# Diffusional stability of a binary phase: an alloy of two-site cells

**Question (20 marks).** A model semiconductor channel alloy contains Si (component 1) and Ge (component 2) at 750 K and fixed pressure. Its rigid lattice consists of independent cells with two sites each. Every site is occupied, and the cell volume does not depend on the occupation. An unlike pair in a cell has an assumed energy $w=$ 60 meV above the mean of the two like pairs. Derive the stability criterion for a general binary phase, solve the model in closed form, and compare the two at $x_2=$ 0.3. Then find how strong a demixing term makes the phase unstable.

**Conventions.** $g$ is the molar Gibbs energy, $x_1+x_2=1$ with both fractions positive, and $g_{xx}=\partial^2 g/\partial x_2^2$ at fixed $T,P$. A derivative with respect to $x_1$ is taken with $dx_1=-dx_2$. Activities $a_i=\gamma_i x_i$ refer to the pure components on the same lattice, so $\mu_i=\mu_i^\circ+RT\ln a_i$.

## (a) General criterion (6 marks)

Let one half of a uniform phase go to composition $x_2+\delta$ and the other half to $x_2-\delta$. The amounts of both components are conserved, and for smooth $g$

$$\Delta g=\tfrac12\left[g(x_2+\delta)+g(x_2-\delta)\right]-g(x_2)=\tfrac12 g_{xx}\delta^2+O(\delta^4).$$

Hence $g_{xx}>0$ gives stability against small splits, and $g_{xx}<0$ gives instability. At $g_{xx}=0$ higher derivatives decide.

From $g=x_1\mu_1+x_2\mu_2$ and the Gibbs–Duhem relation, $g_x=\mu_2-\mu_1$. Therefore $\mu_2=g+x_1g_x$ and $\mu_1=g-x_2g_x$. Differentiation gives

$$g_{xx}=\frac1{x_1}\frac{\partial\mu_2}{\partial x_2}=\frac1{x_2}\frac{\partial\mu_1}{\partial x_1}.$$

Inserting $\mu_i=\mu_i^\circ+RT\ln(\gamma_ix_i)$ in either form gives

$$g_{xx}=\frac{RT\,\Phi}{x_1x_2},\qquad \Phi=1+\frac{\partial\ln\gamma_i}{\partial\ln x_i}.$$

Both forms equal the same $g_{xx}$, so $\Phi$ is the same for $i=1$ and $i=2$. Since $\partial\ln a_i/\partial\ln x_i=\Phi$, each activity rises with its own mole fraction wherever $\Phi>0$.

Now let a region of $N$ sites exchange atoms of 1 for atoms of 2 with a reservoir. The reservoir fixes $\Delta\mu=\mu_2-\mu_1$ per mole. The distribution of $N_2$ has the weight factor $e^{N_2\Delta\mu/RT}$, so its variance is $RT\,\partial\langle N_2\rangle/\partial\Delta\mu$. In the limit of large $N$, with $\Delta\mu=g_x$ and $g_{xx}>0$,

$$S_{cc}(0)=\frac{\langle(\Delta N_2)^2\rangle}{N}=\frac{RT}{g_{xx}}=\frac{x_1x_2}{\Phi}.$$

## (b) Closed solution of the model (6 marks)

Set $q=e^{-w/k_BT}$ and $\lambda=a_2/a_1$. A cell with $n=0,1,2$ atoms of component 2 has the weights $1,\,2q\lambda,\,\lambda^2$. The factor 2 counts the two arrangements of an unlike pair. The cell sum and the mean composition are

$$\xi=1+2q\lambda+\lambda^2,\qquad x_2=\frac{\lambda(q+\lambda)}{\xi},\qquad x_1=\frac{1+q\lambda}{\xi}.$$

Solving for $\lambda>0$ at given composition,

$$\lambda=\frac{-q(1-2x_2)+\sqrt{q^2(1-2x_2)^2+4x_1x_2}}{2x_1}.$$

Per mole of atoms, $g-x_2\Delta\mu=\mu_1$. Relative to the pure components this equals $-\tfrac12RT\ln\xi$, because each cell holds two atoms. Thus

$$a_1=\xi^{-1/2},\quad a_2=\lambda\xi^{-1/2},\quad \gamma_1=\frac{\xi^{1/2}}{1+q\lambda},\quad \gamma_2=\frac{\xi^{1/2}}{q+\lambda}.$$

Differentiating either $\ln\gamma_i$ through $\lambda$ gives the same factor,

$$\Phi=\frac{(1+q\lambda)(q+\lambda)}{q+2\lambda+q\lambda^2}=\frac12+\frac{q\,\xi}{2(q+2\lambda+q\lambda^2)}>\frac12 .$$

So $g_{xx}>0$ at every composition and for every finite $w$. The function $g$ is convex, and no split into two compositions lowers it.

## (c) Comparison with the general statement (4 marks)

The variance of $n$ follows from the three cell weights. Cells are independent and have two sites, so

$$S_{cc}(0)=\frac{\langle n^2\rangle-\langle n\rangle^2}{2}=\frac{\lambda(q+2\lambda+q\lambda^2)}{\xi^2}=\frac{x_1x_2}{\Phi},$$

in agreement with part (a).

At $x_2=$ 0.3, $q=$ 0.395 and $\lambda=$ 0.551. The probabilities of $n=0,1,2$ are 0.575, 0.250 and 0.175. Their variance is 0.590, and half of it is $S_{cc}(0)=$ 0.295.

The thermodynamic route gives $\Phi=$ 0.712 and $x_1x_2/\Phi=$ 0.295. The curvature is $g_{xx}=$ 21.2 kJ/mol, which is positive.

The same formulas at three compositions give:

| $x_2$ | $a_1$ | $a_2$ | $\Phi$ | $S_{cc}(0)$ |
|---|---|---|---|---|
| 0.1 | 0.913 | 0.184 | 0.791 | 0.114 |
| 0.3 | 0.758 | 0.418 | 0.712 | 0.295 |
| 0.6 | 0.512 | 0.680 | 0.701 | 0.342 |

Down the table $a_2$ rises with $x_2$, while $a_1$ falls as $x_1$ falls.

## (d) Loss of stability (4 marks)

Add to the molar Gibbs energy of each uniform phase a term $\Omega x_1x_2$, where $\Omega$ is constant and $x_2$ is the composition of that phase. Its second derivative is $-2\Omega$, so the factor becomes

$$\Phi_\Omega=\Phi-\frac{2\Omega x_1x_2}{RT},$$

with $\Phi$ from part (b) at the same composition. The uniform phase is unstable to small splits when

$$\Omega>\Omega_c=\frac{RT\,\Phi}{2x_1x_2}.$$

At $x_2=$ 0.3, $\Omega_c=$ 10.6 kJ/mol. An assumed $\Omega=$ 14 kJ/mol exceeds it and gives $\Phi_\Omega=$ −0.230. Each activity now falls locally as its own mole fraction rises. The expression $x_1x_2/\Phi_\Omega$ is negative and cannot be a variance, so it describes no equilibrium fluctuation of this uniform phase.

$\Phi_\Omega$ is plotted against $x_2$ at $T=$ 750 K and $w=$ 60 meV, without the added term and with $\Omega=$ 14 kJ/mol. Without the term the factor stays above 1/2 at every composition. With it the factor is negative over a broad middle range, where the uniform phase is unstable, but remains positive near both pure components.

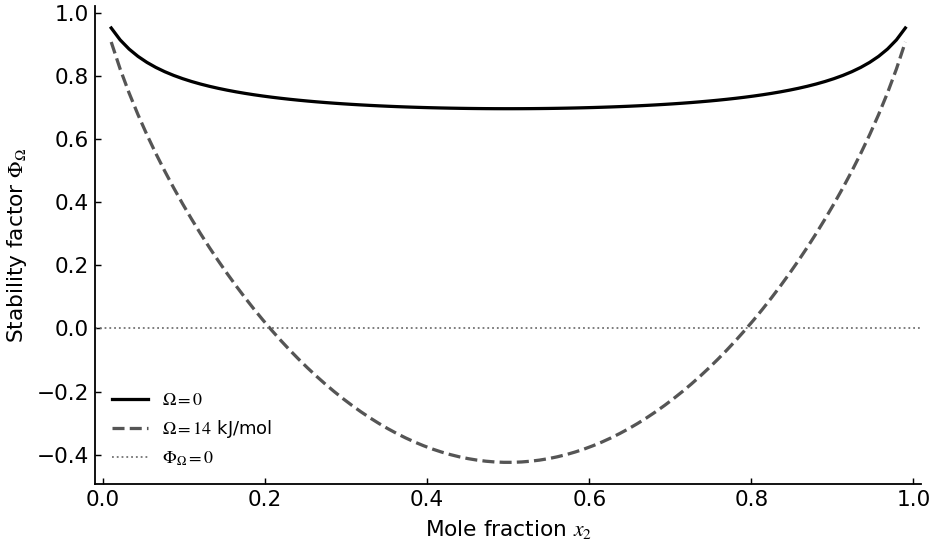

A finite split with $\delta=$ 0.05 checks the sign. The added term contributes exactly $-\Omega\delta^2$ to $\Delta g$:

- without the added term, $\Delta g=$ 26.6 J/mol, so the split is rejected;
- with the added term, $\Delta g=$ −8.45 J/mol, so the split lowers the Gibbs energy.

**Final answer.** For $0<x_2<1$ at fixed $T,P$, the condition for stability against small composition splits is

$$g_{xx}=\frac{RT\,\Phi}{x_1x_2}>0,\quad\text{that is,}\quad \Phi>0.$$

The independent two-site cells satisfy it at every composition. The added demixing term violates it once $\Omega>\Omega_c$.